\section*{Two-step trap-assisted tunnelling: one trap, two charge states}

\subsection*{1. Premises and conventions}

A model gate oxide of thickness $t$ lies between a cathode at $x=0$ and an anode at $x=t$. Electrons flow from cathode to anode; $q>0$ is the elementary charge and $J$ the magnitude of the current density. Premises:
\begin{itemize}
\item The barrier is flat. At the energy of the tunnelling electron the wave function decays as $e^{-\kappa x}$, hence the probability as $e^{-2\kappa x}$.
\item A trap holds no electron or one. Its level lies at the energy of the tunnelling electron, opposite filled cathode states and empty anode states, so both reverse transitions have rate zero.
\item Traps act independently, and their charge leaves the barrier unchanged.
\item Capture from the cathode and emission to the anode share one attempt frequency $\nu$, independent of $x$ and $t$. Spin factors are contained in $\nu$.
\end{itemize}
With barrier height $\phi$ above the electron energy and effective mass $m^*$,
\begin{equation}
\kappa=\frac{\sqrt{2m^*\phi}}{\hbar},\qquad
c_1=\nu e^{-2\kappa x},\qquad c_2=\nu e^{-2\kappa(t-x)} .
\label{rates}
\end{equation}
Here $c_1$ is the capture rate of an empty trap and $c_2$ the emission rate of a filled one.

\subsection*{2. The smallest model}

One trap has two states, empty and filled, with probabilities $P_0$ and $P_1$. In time $\tau$ they obey
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}P_0\\P_1\end{pmatrix}
=\begin{pmatrix}-c_1&c_2\\c_1&-c_2\end{pmatrix}
\begin{pmatrix}P_0\\P_1\end{pmatrix},\qquad P_0+P_1=1 .
\end{equation}
Eliminate $P_0$ and integrate:
\begin{equation}
P_1(\tau)=f+\left[P_1(0)-f\right]e^{-(c_1+c_2)\tau},\qquad
f=\frac{c_1}{c_1+c_2}.
\end{equation}
The occupancy relaxes to $f$ from every initial value. In the steady state capture balances emission, and the number of electrons transferred per unit time is
\begin{equation}
R=c_1(1-f)=c_2f=\frac{c_1c_2}{c_1+c_2}.
\label{R}
\end{equation}
Equivalently, $1/R=1/c_1+1/c_2$: the mean cycle time is the mean wait for capture plus the mean wait for emission.

\subsection*{3. Where the trap conducts best}

From \eqref{rates}, the product $c_1c_2=\nu^2e^{-2\kappa t}$ does not depend on $x$. The sum obeys $c_1+c_2\ge2\sqrt{c_1c_2}$, with equality if and only if $c_1=c_2$. Hence $R$ is greatest where the two rates are equal, at $x=t/2$:
\begin{equation}
R_{\max}=\frac{\nu}{2}e^{-\kappa t}.
\label{Rmax}
\end{equation}
The two steps each cross half the film, and each costs a factor $e^{-\kappa t}$. They occur in sequence, so their waiting times add; their probabilities do not multiply. This gives half the exponent of a single passage, $e^{-2\kappa t}$.

For any other position,
\begin{equation}
R(x)=\frac{R_{\max}}{\cosh\left[2\kappa(x-t/2)\right]},\qquad
f(x)=\frac{1}{1+e^{4\kappa(x-t/2)}} .
\label{profile}
\end{equation}
Traps nearer the cathode are mostly filled and wait for emission; traps nearer the anode are mostly empty and wait for capture. The full width of $R(x)$ at half maximum is $\operatorname{arcosh}(2)/\kappa$, provided this is smaller than $t$.

At the interface $x=0$ the rate is $R=\nu/(1+e^{2\kappa t})$. Its exponent at large $\kappa t$ is that of direct tunnelling. The gain in exponent thus comes from the position of the trap inside the film.

\subsection*{4. Numbers for one trap}

Take $t=$ 5 nm. Assumed parameters of the model are $\phi=$ 3 eV, $m^*/m_e=$ 0.4 and $\nu=$ 10¹³ s$^{-1}$. Then $\kappa=$ 5.61 nm$^{-1}$ and $\kappa t=$ 28.1. The table compares the midplane with planes displaced by 0.1 nm to either side.

\begin{center}
\begin{tabular}{ccccc}
$x$ (nm) & $c_1$ (s$^{-1}$) & $c_2$ (s$^{-1}$) & $f$ & $R$ (s$^{-1}$)\\
\hline
2.40 & 20.0 & 2.12 & 0.904 & 1.92\\
2.50 & 6.51 & 6.51 & 1/2 & 3.25\\
2.60 & 2.12 & 20.0 & 0.0958 & 1.92
\end{tabular}
\end{center}

The displaced traps carry equal currents, since exchanging $c_1$ and $c_2$ leaves $R$ unchanged. The midplane trap passes one electron per 0.307 s on average, a current $qR_{\max}=$ 5.21 × 10⁻¹⁹ A. The full width at half maximum is 0.235 nm.

\subsection*{5. The general statement: uniform trap density}

Let $N_t$ be the number of active traps per unit volume, uniform in $0<x<t$. Each layer $dx$ contributes $qN_tR(x)\,dx$. With \eqref{profile} and $u=2\kappa(x-t/2)$,
\begin{equation}
J_T=qN_t\frac{\nu e^{-\kappa t}}{2}\,\frac{1}{2\kappa}
\int_{-\kappa t}^{\kappa t}\frac{du}{\cosh u}.
\end{equation}
Define $g(y)=\arctan(\sinh y)$. Its derivative is $\cosh y/(1+\sinh^2y)=1/\cosh y$, and $g$ is odd. The integral is therefore $2g(\kappa t)$, and
\begin{equation}
J_T=\frac{qN_t\nu}{2\kappa}\,g(\kappa t)\,e^{-\kappa t}.
\label{JT}
\end{equation}
For $\kappa t\to\infty$, $g\to\pi/2$, which gives the thick-film form
\begin{equation}
J_T\simeq J_\infty=qN_t\nu\,\frac{\pi}{4\kappa}\,e^{-\kappa t}.
\label{Jinf}
\end{equation}
The difference follows from $\pi/2-g(y)=2\arctan(e^{-y})$:
\begin{equation}
\frac{J_\infty-J_T}{J_\infty}=\frac{4}{\pi}\arctan(e^{-\kappa t})
<\frac{4}{\pi}e^{-\kappa t}.
\label{error}
\end{equation}
For the model film this bound is 8.28 × 10⁻¹³. In the opposite limit, $\kappa t\to0$, \eqref{JT} becomes $qN_t\nu t/2$: every trap then has $c_1=c_2=\nu$ and passes $\nu/2$ electrons per unit time.

\subsection*{6. Comparison of the two}

Put $\Sigma$ traps per unit area on the midplane and none elsewhere. The smallest model gives
\begin{equation}
J_1=q\Sigma R_{\max}=\frac{q\Sigma\nu}{2}e^{-\kappa t}.
\label{J1}
\end{equation}
Its exponent is $\kappa t$ at every thickness. Comparison with \eqref{Jinf} shows that $J_1=J_\infty$ at every $t$ if
\begin{equation}
\Sigma=N_tw,\qquad w=\frac{\pi}{2\kappa}.
\label{w}
\end{equation}
A thick uniform film thus conducts like one plane that collects the traps of a central slab of width $w$. This width does not depend on $t$: thickening the film adds traps near the interfaces, while the conducting region keeps its width.

With an assumed density $N_t=$ 10¹⁷ cm$^{-3}$, $w=$ 0.280 nm and $\Sigma=$ 2.80 × 10⁹ cm$^{-2}$. Equation \eqref{J1} then gives $J_1=$ 1.46 × 10⁻⁹ A cm$^{-2}$. Numerical integration of \eqref{R} over the film gives 1.46 × 10⁻⁹ A cm$^{-2}$.

The logarithmic slopes compare as follows:
\begin{equation}
-\frac{d\ln J_1}{dt}=\kappa,\qquad
-\frac{d\ln J_T}{dt}=\kappa\left[1-\frac{1}{g(\kappa t)\cosh\kappa t}\right].
\end{equation}
The first holds at fixed $\Sigma$. The second is smaller than $\kappa$ at finite thickness, because a thin film gains conducting traps as it grows; it tends to $\kappa$ for $\kappa t\to\infty$.

\subsection*{7. Crossover with direct tunnelling}

Direct tunnelling is a parallel channel,
\begin{equation}
J_D=J_0e^{-2\kappa t},
\end{equation}
with $J_0$ taken as independent of $t$. From \eqref{JT},
\begin{equation}
\frac{J_T}{J_D}=\frac{qN_t\nu}{2\kappa J_0}\,g(\kappa t)\,e^{\kappa t}.
\label{ratio}
\end{equation}
Both $g$ and the exponential increase with $t$. The ratio rises from zero at $t=0$ without bound, so it equals one at a single thickness; beyond it the traps carry more current than the direct channel. With $g\simeq\pi/2$ this thickness is
\begin{equation}
t_*=\frac{1}{\kappa}\ln\frac{4\kappa J_0}{\pi qN_t\nu},\qquad
\frac{J_\infty}{J_D}=e^{\kappa(t-t_*)} .
\label{tstar}
\end{equation}
The thick-film form requires $\kappa t_*\gg1$. The one-plane model with $\Sigma$ from \eqref{w} has its crossover at this same $t_*$ if $t_*>0$.

For an assumed $J_0=$ 10¹⁰ A cm$^{-2}$, $t_*=$ 2.73 nm and $\kappa t_*=$ 15.3. Two thicknesses on either side of it give:

\begin{center}
\begin{tabular}{ccc}
$t$ (nm) & $J_\infty$ (A cm$^{-2}$) & $J_D$ (A cm$^{-2}$)\\
\hline
2 & 0.0299 & 1.78\\
5 & 1.46 × 10⁻⁹ & 4.23 × 10⁻¹⁵
\end{tabular}
\end{center}

The direct channel is larger in the first row, the trap channel in the second.

\subsection*{8. Stress-induced leakage in the model}

Let electrical stress multiply $N_t$ by a factor $r$ and leave $\kappa$, $\nu$ and $J_0$ unchanged. Then $J_T$ grows by the factor $r$, $J_D$ stays fixed, and \eqref{tstar} gives
\begin{equation}
t_*\longrightarrow t_*-\frac{\ln r}{\kappa}.
\end{equation}
For $r=$ 10 the trap current of the 5 nm film rises to 1.46 × 10⁻⁸ A cm$^{-2}$, and the crossover moves down by 0.410 nm. The leakage is linear in the trap density, whereas the crossover thickness depends on it logarithmically.

The direct current falls more steeply with thickness than the trap current, and stress moves their crossing to a thinner film, from $t_*=$ 2.73 nm to 2.32 nm. Plotted against $t$ are $J_D$ and $J_T$, the latter before stress and after it with $r=$ 10. Held fixed are $\phi=$ 3 eV, $m^*/m_e=$ 0.4, $\nu=$ 10¹³ s$^{-1}$, $J_0=$ 10¹⁰ A cm$^{-2}$ and the density before stress, $N_t=$ 10¹⁷ cm$^{-3}$.

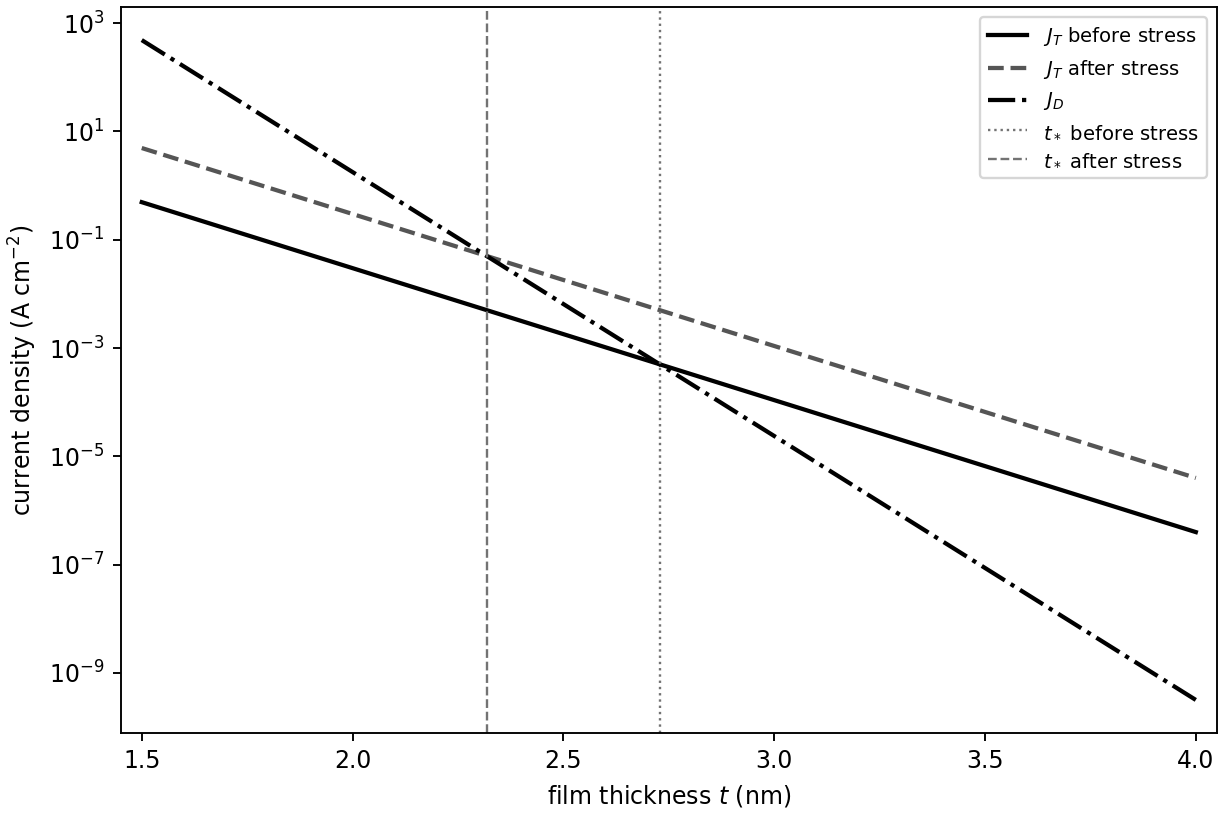

\subsection*{9. Exercises with solutions}

\textbf{A. Share of a central slab.} Which part of $J_T$ flows through traps with $|x-t/2|<b$, where $b<t/2$?

\emph{Solution.} Integrate \eqref{profile} over the slab and divide by the integral over the film:
\begin{equation}
\frac{J_b}{J_T}=\frac{g(2\kappa b)}{g(\kappa t)} .
\end{equation}
For $b=$ 0.1 nm the share is 59.9 per cent, although the slab contains 4 per cent of the traps.

\textbf{B. Unequal attempt frequencies.} Let $c_1=\nu_1e^{-2\kappa x}$ and $c_2=\nu_2e^{-2\kappa(t-x)}$. Find the best position and its rate.

\emph{Solution.} The product $c_1c_2=\nu_1\nu_2e^{-2\kappa t}$ is again independent of $x$, so the maximum again requires $c_1=c_2$:
\begin{equation}
x_m=\frac t2+\frac{1}{4\kappa}\ln\frac{\nu_1}{\nu_2},\qquad
R(x_m)=\frac{\sqrt{\nu_1\nu_2}}{2}e^{-\kappa t},
\end{equation}
provided $0\le x_m\le t$. The trap moves away from the electrode with the faster attempts until the rates match. For $\nu_2=\nu$ and $\nu_1/\nu_2=$ 100, the best plane of the model film lies at 2.71 nm, and its rate is 32.5 s$^{-1}$. The exponent remains $\kappa t$.